# Wigner $d$ functions, Krawtchouk polynomials and perfect transfer

## Question

A spin $j$ is rotated through an angle $\beta$ about the $y$ axis. A particle hops along a chain of $N$ sites, with hopping energy $\tfrac12\hbar g\sqrt{n(N-n)}$ between sites $n$ and $n+1$.

1. Realise the spin on polynomials in two variables. Express $d^j_{m'm}(\beta)$ through a Krawtchouk polynomial, and find the amplitude for passage from one end of the chain to the other.
2. Derive both results again from a three-term recurrence and a sum over eigenstates.
3. State what each route assumes.
4. Apply the results to one electron in four semiconductor quantum dots, first with equal site energies and then with a linear ramp of site energies.

## Conventions and results to be proved

**Spin.** Angular momenta are measured in units of $\hbar$. Put $M=2j\ge1$ and label the $2j+1$ orthonormal states by $|k\rangle=|j,\,m=j-k\rangle$, with $k=0,\dots,M$. With Condon–Shortley phases and $J_\pm=J_x\pm iJ_y$,

$$J_z|k\rangle=\left(\tfrac M2-k\right)|k\rangle,\qquad J_+|k\rangle=a_k|k-1\rangle,\qquad J_-|k\rangle=a_{k+1}|k+1\rangle, \tag{1}$$

where $a_k=\sqrt{k(M+1-k)}$, so that $a_0=a_{M+1}=0$. The rotation is $R=e^{-i\beta J_y}$, and

$$d^j_{m'm}(\beta)=\langle x|R|k\rangle\equiv d_{xk},\qquad x=j-m',\quad k=j-m.$$

The generator $-iJ_y=(J_--J_+)/2$ is real and antisymmetric, so $R$ is a real orthogonal matrix. We take $0<\beta<\pi$ and write

$$s=\sin\tfrac\beta2,\qquad c=\cos\tfrac\beta2,\qquad p=s^2,\qquad q=c^2=1-p.$$

**Polynomials.** For $k=0,\dots,M$ the Krawtchouk polynomial is defined by

$$K_k(x)=\sum_{r=0}^{k}\left(-\frac1p\right)^{r}\frac{\binom kr\binom xr}{\binom Mr}. \tag{2}$$

Here $\binom xr=x(x-1)\cdots(x-r+1)/r!$, and a binomial coefficient with negative lower index is zero. The term $r=k$ makes $K_k$ a polynomial of degree $k$ in $x$. The binomial weight on the points $x=0,\dots,M$ and the normalising constants are

$$w(x)=\binom Mx p^xq^{M-x},\qquad h_k=\binom Mk^{-1}\left(\frac qp\right)^k.$$

**Result I.** The $d$ function is a normalised Krawtchouk polynomial multiplied by the square root of its weight and by a sign:

$$d_{xk}=(-1)^k\sqrt{\frac{w(x)}{h_k}}\,K_k(x)=(-1)^k\sqrt{\binom Mx\binom Mk}\;s^{x+k}c^{M-x-k}K_k(x). \tag{3}$$

The values at $\beta=0$ and $\beta=\pi$ follow as limits, because $R$ is continuous in $\beta$. The columns of $R$ are orthonormal, so (3) implies

$$\sum_{x=0}^Mw(x)K_k(x)K_l(x)=h_k\,\delta_{kl}.$$

The $K_k$ are therefore the orthogonal polynomials of the binomial weight, and $h_k$ is their squared norm.

**Chain.** Let $|\phi_1\rangle,\dots,|\phi_N\rangle$ be orthonormal site states, with $N\ge2$ and a common site energy taken as zero. With a constant angular frequency $g>0$,

$$H=\sum_{n=1}^{N-1}\tau_n\big(|\phi_{n+1}\rangle\langle\phi_n|+|\phi_n\rangle\langle\phi_{n+1}|\big),\qquad \tau_n=\frac{\hbar g}{2}\sqrt{n(N-n)}.$$

Choose $M=N-1$ and identify $|\phi_n\rangle$ with $|k=n-1\rangle$. By (1), $J_x=(J_++J_-)/2$ has zero diagonal and connects $|n-1\rangle$ with $|n\rangle$ through $a_n/2=\tfrac12\sqrt{n(N-n)}$. The two matrices agree entry by entry:

$$H=\hbar gJ_x,\qquad j=\frac{N-1}{2}. \tag{4}$$

**Result II.** Define $A_n(t)=\langle\phi_n|e^{-iHt/\hbar}|\phi_1\rangle$. The end-to-end amplitude is

$$A_N(t)=\left(-i\sin\frac{gt}{2}\right)^{N-1}. \tag{5}$$

Its modulus first reaches 1 at $T=\pi/g$, which is the meaning of perfect transfer. Reversing the sign of every $\tau_n$ amounts to the change of basis $|\phi_n\rangle\to(-1)^{n-1}|\phi_n\rangle$. This multiplies (5) by $(-1)^{N-1}$ and leaves all site probabilities unchanged.

## 1. Route A: substitution in homogeneous polynomials

### Step A1. Realise the spin

On the homogeneous polynomials of degree $M$ in $u$ and $v$, take the basis and the operators

$$f_k=\sqrt{\binom Mk}\,u^{M-k}v^k,\qquad J_+=u\,\partial_v,\quad J_-=v\,\partial_u,\quad J_z=\tfrac12(u\,\partial_u-v\,\partial_v).$$

Differentiation gives $J_zf_k=(M/2-k)f_k$. With $\binom Mk/\binom M{k-1}=(M-k+1)/k$ it also gives

$$J_+f_k=k\sqrt{\frac{M-k+1}{k}}\,f_{k-1}=a_kf_{k-1},\qquad J_-f_k=(M-k)\sqrt{\frac{k+1}{M-k}}\,f_{k+1}=a_{k+1}f_{k+1}.$$

These are the matrices (1), phases included. Any function of the operators therefore has the same matrix in the basis $f_k$ as in the basis $|k\rangle$.

### Step A2. Turn the exponential into a substitution

A linear combination $D$ of the three operators is a first-order differential operator that preserves the degree. The Leibniz rule gives

$$D^n(FG)=\sum_{i=0}^n\binom ni(D^iF)(D^{n-i}G).$$

Dividing by $n!$ and summing over $n$ gives $e^D(FG)=(e^DF)(e^DG)$. Hence $e^D$ acts on a polynomial by replacing $u$ with $e^Du$ and $v$ with $e^Dv$.

For the rotation, $-iJ_y=\tfrac12(v\,\partial_u-u\,\partial_v)$ sends $u$ to $v/2$ and $v$ to $-u/2$. Its square is $-\tfrac14$ on linear polynomials, so the exponential series sums to

$$Ru=cu+sv,\qquad Rv=-su+cv.$$

Applying this substitution to $f_k$ gives a generating function for column $k$ of the $d$ matrix:

$$\sqrt{\binom Mk}\,(cu+sv)^{M-k}(-su+cv)^k=\sum_{x=0}^Md_{xk}\sqrt{\binom Mx}\,u^{M-x}v^x. \tag{6}$$

### Step A3. Extract the coefficient

Since $s^2+c^2=1$ and $c\neq0$, the second linear form can be written in terms of the first:

$$-su+cv=-\frac sc\,(cu+sv)+\frac vc.$$

The binomial theorem then gives

$$(cu+sv)^{M-k}(-su+cv)^k=c^{-k}\sum_{r=0}^k\binom kr(-s)^{k-r}\,v^r(cu+sv)^{M-r}.$$

The coefficient of $u^{M-x}v^x$ in $v^r(cu+sv)^{M-r}$ is $\binom{M-r}{x-r}c^{M-x}s^{x-r}$. The coefficient in the whole sum is thus

$$(-1)^ks^{x+k}c^{M-x-k}\sum_{r=0}^k\left(-\frac1{s^2}\right)^r\binom kr\binom{M-r}{x-r}.$$

Writing out the factorials shows that

$$\binom{M-r}{x-r}=\binom Mx\frac{\binom xr}{\binom Mr},$$

where both sides vanish for $r>x$. The sum over $r$ is therefore $\binom MxK_k(x)$ with $p=s^2$. Comparing the two sides of (6),

$$d_{xk}=(-1)^k\sqrt{\binom Mx\binom Mk}\;s^{x+k}c^{M-x-k}K_k(x).$$

This is Result I.

### Step A4. Propagate along the chain

Put $\theta=gt$. By (4) the propagator is $e^{-i\theta J_x}$. The operator $J_x=\tfrac12(u\,\partial_v+v\,\partial_u)$ sends $u$ to $v/2$ and $v$ to $u/2$, so the propagator is the substitution

$$u\to u\cos\tfrac\theta2-iv\sin\tfrac\theta2,\qquad v\to v\cos\tfrac\theta2-iu\sin\tfrac\theta2. \tag{7}$$

The first site is $f_0=u^M$, which becomes $(u\cos\frac\theta2-iv\sin\frac\theta2)^M$. Expanding this power in the $f_k$ gives the amplitude on every site:

$$A_{k+1}(t)=\sqrt{\binom Mk}\left(\cos\frac{gt}2\right)^{M-k}\left(-i\sin\frac{gt}2\right)^k. \tag{8}$$

The case $k=M=N-1$ is Result II.

Two consequences follow. The site probabilities $|A_{k+1}|^2$ are the binomial weight $w(k)$ with $p=\sin^2(gt/2)$. At $t=T$ the substitution (7) is $u\to-iv$, $v\to-iu$, so that $f_k\to(-i)^Mf_{M-k}$, or

$$e^{-iHT/\hbar}|\phi_n\rangle=(-i)^{N-1}|\phi_{N+1-n}\rangle. \tag{9}$$

The phase does not depend on $n$. Any initial state is thus carried into its mirror image, up to an overall phase.

## 2. Route B: recurrence and spectral sum

### Step B1. Rotate the generators

From (1) and $a_{k+1}^2-a_k^2=M-2k$ follow $[J_+,J_-]=2J_z$ and $[J_z,J_\pm]=\pm J_\pm$. These are equivalent to $[J_x,J_y]=iJ_z$ and its cyclic permutations.

Let $X=R^\dagger J_xR$ and $Z=R^\dagger J_zR$. The commutators give $dZ/d\beta=-X$ and $dX/d\beta=Z$, with $X=J_x$ and $Z=J_z$ at $\beta=0$. The solution is $X=J_x\cos\beta+J_z\sin\beta$ and $Z=J_z\cos\beta-J_x\sin\beta$. Since $J_y$ commutes with $R$,

$$R^\dagger J_zR=J_z\cos\beta-J_x\sin\beta,\qquad R^\dagger J_+R=c^2J_+-s^2J_-+2sc\,J_z. \tag{10}$$

### Step B2. Find the weight from the first column

Let $|\psi\rangle=R|0\rangle$, whose components are $d_{x0}$. Apply (10) to $|0\rangle$, using $J_+|0\rangle=0$ and $J_z|0\rangle=\frac M2|0\rangle$:

$$J_+|\psi\rangle=R\left(Msc-s^2J_-\right)|0\rangle,\qquad J_z|\psi\rangle=R\left(\tfrac M2(c^2-s^2)-sc\,J_-\right)|0\rangle.$$

Multiply the first equation by $c$ and the second by $s$, and subtract. The terms in $J_-$ cancel, leaving

$$cJ_+|\psi\rangle=s\left(\tfrac M2+J_z\right)|\psi\rangle.$$

Component $x$ of this equation is $c\,a_{x+1}d_{x+1,0}=s(M-x)\,d_{x0}$. For $x<M$ it gives

$$d_{x+1,0}=\frac sc\sqrt{\frac{M-x}{x+1}}\;d_{x0},\qquad\text{so that}\qquad d_{x0}=d_{00}\left(\frac sc\right)^x\sqrt{\binom Mx}.$$

The column is a real unit vector, so $d_{00}^2(1+s^2/c^2)^M=1$ and $d_{00}=\pm c^M$. The element $d_{00}$ is continuous, equals 1 at $\beta=0$ and has no zero for $\beta<\pi$. The sign is therefore positive, and

$$d_{x0}=\sqrt{w(x)}. \tag{11}$$

### Step B3. Derive the three-term recurrence

Write the first relation of (10) as $J_zR=R(J_z\cos\beta-J_x\sin\beta)$ and take its element between $\langle x|$ and $|k\rangle$. With $\cos\beta=q-p$ and $\sin\beta=2sc$,

$$\left(\tfrac M2-x\right)d_{xk}=(q-p)\left(\tfrac M2-k\right)d_{xk}-sc\left(a_{k+1}d_{x,k+1}+a_kd_{x,k-1}\right).$$

Collecting the diagonal terms gives

$$x\,d_{xk}=\big[p(M-k)+qk\big]d_{xk}+sc\left(a_{k+1}d_{x,k+1}+a_kd_{x,k-1}\right).$$

Fix $x$. Since $d_{x0}\ne0$, numbers $P_k$ with $P_0=1$ are defined by

$$d_{xk}=(-1)^k\sqrt{\binom Mk}\left(\frac sc\right)^kd_{x0}\,P_k. \tag{12}$$

The square roots drop out of the recurrence, because

$$a_{k+1}\sqrt{\binom M{k+1}}=(M-k)\sqrt{\binom Mk},\qquad a_k\sqrt{\binom M{k-1}}=k\sqrt{\binom Mk}.$$

What remains is

$$(LP)_k\equiv p(M-k)(P_{k+1}-P_k)-qk(P_k-P_{k-1})=-xP_k. \tag{13}$$

The values $P_{-1}$ and $P_{M+1}$ have zero coefficients, so $L$ acts on functions of $k=0,\dots,M$.

### Step B4. Solve the recurrence

The functions $b_r(k)=\binom kr$, with $r=0,\dots,M$, form a basis, because the matrix $\binom kr$ is triangular with unit diagonal. They satisfy

$$b_r(k+1)-b_r(k)=b_{r-1}(k),\qquad k\,[b_r(k)-b_r(k-1)]=r\,b_r(k),$$

$$(M-k)\,b_{r-1}(k)=(M-r+1)\,b_{r-1}(k)-r\,b_r(k).$$

Inserting these in the definition of $L$ and using $p+q=1$ gives

$$Lb_r=p(M-r+1)\,b_{r-1}-r\,b_r.$$

Now expand $P_k=\sum_r\gamma_rb_r(k)$, where $\gamma_0=P_0=1$. For $r<M$, the coefficient of $b_r$ in (13) gives $p(M-r)\gamma_{r+1}-r\gamma_r=-x\gamma_r$. Hence

$$\gamma_{r+1}=-\frac{x-r}{p(M-r)}\,\gamma_r,\qquad\gamma_r=\left(-\frac1p\right)^r\frac{\binom xr}{\binom Mr}.$$

The coefficient of $b_M$ requires $(x-M)\gamma_M=0$, which holds for each $x=0,\dots,M$. Comparison with (2) shows that $P_k=K_k(x)$. Equations (11) and (12) then give Result I.

### Step B5. Diagonalise the chain

At $\beta=\pi/2$ the first relation of (10) reads $J_x=-R^\dagger J_zR$. By (4), the vectors $R^\dagger|x\rangle$ are then orthonormal eigenvectors of $H$, with energies

$$E_x=\hbar g\left(x-\tfrac M2\right),\qquad x=0,\dots,M.$$

The component of eigenvector $x$ on site $k+1$ is $d_{xk}(\pi/2)$. The rows of the $d$ matrix at $p=\tfrac12$ are thus the stationary states of the chain, and the spectral theorem gives

$$A_N(t)=\sum_{x=0}^Md_{xM}\,d_{x0}\,e^{-iE_xt/\hbar}. \tag{14}$$

### Step B6. Sum over the eigenstates

For $k=M$ two binomial coefficients in (2) cancel, and on the points $x=0,\dots,M$

$$K_M(x)=\sum_r\binom xr\left(-\frac1p\right)^r=\left(-\frac qp\right)^x.$$

With (3) this gives, for any angle in the range,

$$d_{xM}\,d_{x0}=(-1)^{M+x}\binom Mx(sc)^M. \tag{15}$$

At $\beta=\pi/2$ we have $sc=\tfrac12$. With $\theta=gt$, the sum (14) becomes

$$A_N=\left(-\tfrac12\right)^Me^{iM\theta/2}\sum_{x=0}^M\binom Mx\left(-e^{-i\theta}\right)^x=\left(-\frac{e^{i\theta/2}-e^{-i\theta/2}}{2}\right)^M=\left(-i\sin\frac\theta2\right)^M.$$

This is Result II.

## 3. What each route assumes

**Shared premises.** Both routes start from the finite matrices (1) and the definition (2). The sign $(-1)^k$ in (3) belongs to the Condon–Shortley phases and to the choice $R=e^{-i\beta J_y}$. The range $0<\beta<\pi$ makes $s$ and $c$ positive, so that they equal $\sqrt p$ and $\sqrt q$. For the chain, both routes assume one particle, orthonormal site states, equal site energies, constant nearest-neighbour hopping $\tau_n$ and unitary evolution. They share the identification (4).

**Route A** assumes that the operator to be exponentiated is a linear combination of $J_x$, $J_y$ and $J_z$. That premise makes it a first-order differential operator, and the Leibniz rule then reduces the problem of dimension $M+1$ to one of dimension 2. Normalisation and signs are fixed by the basis $f_k$. The route uses neither the orthogonality of $R$ nor the eigenvalues of $H$.

**Route B** assumes the commutation relations, the state $|0\rangle$ annihilated by $J_+$, the orthogonality of $R$ and its continuity in $\beta$. Orthogonality fixes the size of the first column and continuity fixes its sign. The conditions $s\ne0$ and $c\ne0$ permit the definition (12) and the solution for $\gamma_r$. The dynamics rests on the spectral theorem for a real symmetric matrix. The route uses no realisation of the spin by functions and no generating function.

The spectral sum also identifies the properties on which perfect transfer rests. For any real symmetric Hamiltonian with real orthonormal eigenvectors $e_x(n)$, the triangle and Cauchy–Schwarz inequalities give

$$|A_N(t)|\le\sum_x|e_x(N)\,e_x(1)|\le1. \tag{16}$$

Equality on the right requires $|e_x(N)|=|e_x(1)|$ for each $x$. In the present chain this follows from $|K_M(x)|=1$ and $h_M=1$ at $p=\tfrac12$. Equality on the left requires the nonzero terms of the spectral sum to have a common phase. At $t=T$ the equally spaced energies supply a factor $(-1)^x$, which cancels the alternating sign in (15).

## 4. Four quantum dots

### Equal site energies

The model is a row of four gate-defined dots in a semiconductor, holding one electron. Each dot has one orbital, tunnelling is independent of the electron's spin, and there is no coupling to an environment. The energy scale is an assumed parameter, $\hbar g$ = 0.1 meV, and all numbers below belong to this model.

Here $N=4$, $M=3$ and $j=\tfrac32$, so

$$H=\frac{\hbar g}{2}\begin{pmatrix}0&\sqrt3&0&0\\\sqrt3&0&2&0\\0&2&0&\sqrt3\\0&0&\sqrt3&0\end{pmatrix}.$$

The outer tunnel couplings are $\tau_1=\tau_3$ = 0.0866 meV, and the central one is $\tau_2$ = 0.100 meV. At $p=\tfrac12$ the definition (2) gives:

| $x$ | $w(x)$ | $K_0$ | $K_1$ | $K_2$ | $K_3$ |
|---|---|---|---|---|---|
| 0 | 1/8 | 1 | 1 | 1 | 1 |
| 1 | 3/8 | 1 | 1/3 | −1/3 | −1 |
| 2 | 3/8 | 1 | −1/3 | −1/3 | 1 |
| 3 | 1/8 | 1 | −1 | 1 | −1 |

With $h_k=1/\binom3k$, equation (3) turns this table into

$$d^{3/2}\!\left(\frac\pi2\right)=\frac1{\sqrt8}\begin{pmatrix}1&-\sqrt3&\sqrt3&-1\\\sqrt3&-1&-1&\sqrt3\\\sqrt3&1&-1&-\sqrt3\\1&\sqrt3&\sqrt3&1\end{pmatrix}.$$

From top to bottom, the rows are the stationary states with energies $-\tfrac32\hbar g$, $-\tfrac12\hbar g$, $\tfrac12\hbar g$ and $\tfrac32\hbar g$. The end-to-end amplitude is

$$A_4(t)=i\sin^3\frac{gt}2,$$

and the electron reaches the fourth dot with probability 1 at $T=\pi/g$ = 20.7 ps. Equation (8) gives the probabilities on the way:

| $t/T$ | $t$ (ps) | dot 1 | dot 2 | dot 3 | dot 4 |
|---|---|---|---|---|---|
| 1/4 | 5.17 | 0.622 | 0.320 | 0.055 | 0.003 |
| 1/2 | 10.3 | 0.125 | 0.375 | 0.375 | 0.125 |
| 3/4 | 15.5 | 0.003 | 0.055 | 0.320 | 0.622 |
| 1 | 20.7 | 0 | 0 | 0 | 1 |

### A linear ramp of site energies

Give site $k+1$ the energy $\hbar\Delta\,(k-M/2)$, so that neighbouring dots differ by $\hbar\Delta$. The Hamiltonian becomes $H'=\hbar(gJ_x-\Delta J_z)$, which is still linear in the generators. Put $\Omega=\sqrt{g^2+\Delta^2}$.

In Route A, the operator $G=gJ_x-\Delta J_z$ gives $Gu=(gv-\Delta u)/2$ and $Gv=(gu+\Delta v)/2$. Hence $G^2=\Omega^2/4$ on linear polynomials, and

$$e^{-iGt}u=\left(\cos\frac{\Omega t}2+i\frac\Delta\Omega\sin\frac{\Omega t}2\right)u-i\frac g\Omega\sin\frac{\Omega t}2\;v.$$

The amplitude $A_N$ is the coefficient of $v^M$ in the $M$th power of this expression.

In Route B, choose $\cos\beta=\Delta/\Omega$ and $\sin\beta=g/\Omega$. Then (10) gives $H'=-\hbar\Omega\,R^\dagger J_zR$. The energies are $\hbar\Omega(x-M/2)$, and the stationary states are the rows of (3) with $p=\tfrac12(1-\Delta/\Omega)$. The sum of Step B6 is repeated with $sc=g/(2\Omega)$ and $\theta=\Omega t$.

Both routes give

$$A_N(t)=\left(-i\,\frac g\Omega\sin\frac{\Omega t}2\right)^{N-1}. \tag{17}$$

For four dots the largest arrival probability is $(g/\Omega)^6$, first reached at $t=\pi/\Omega$. An assumed step $\hbar\Delta$ = 0.02 meV gives $p$ = 0.402, and the arrival probability peaks at 0.889 after 20.3 ps. By (17), a peak probability of at least $P_{\min}$ requires

$$|\Delta|\le g\sqrt{P_{\min}^{-1/3}-1}.$$

For $P_{\min}$ = 0.99, the energy step between neighbouring dots of the model must not exceed 0.00579 meV in magnitude.

The peak of the arrival probability drops and comes earlier as the ramp steepens. The curves show $|A_4(t)|^2$ from (17) at fixed $\hbar g$ = 0.1 meV, for equal site energies, for the assumed step $\Delta=g/5$, and for the larger steps $\Delta=g/2$ and $\Delta=g$. Only the curve for $\Delta=0$ reaches 1, at $T$ = 20.7 ps, while for $\Delta=g$ the peak is just $1/8$ and occurs at 14.6 ps.

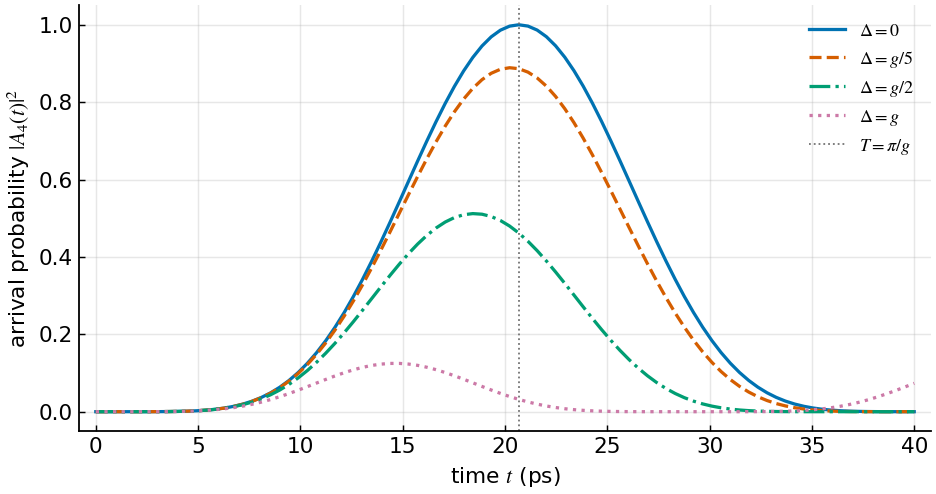

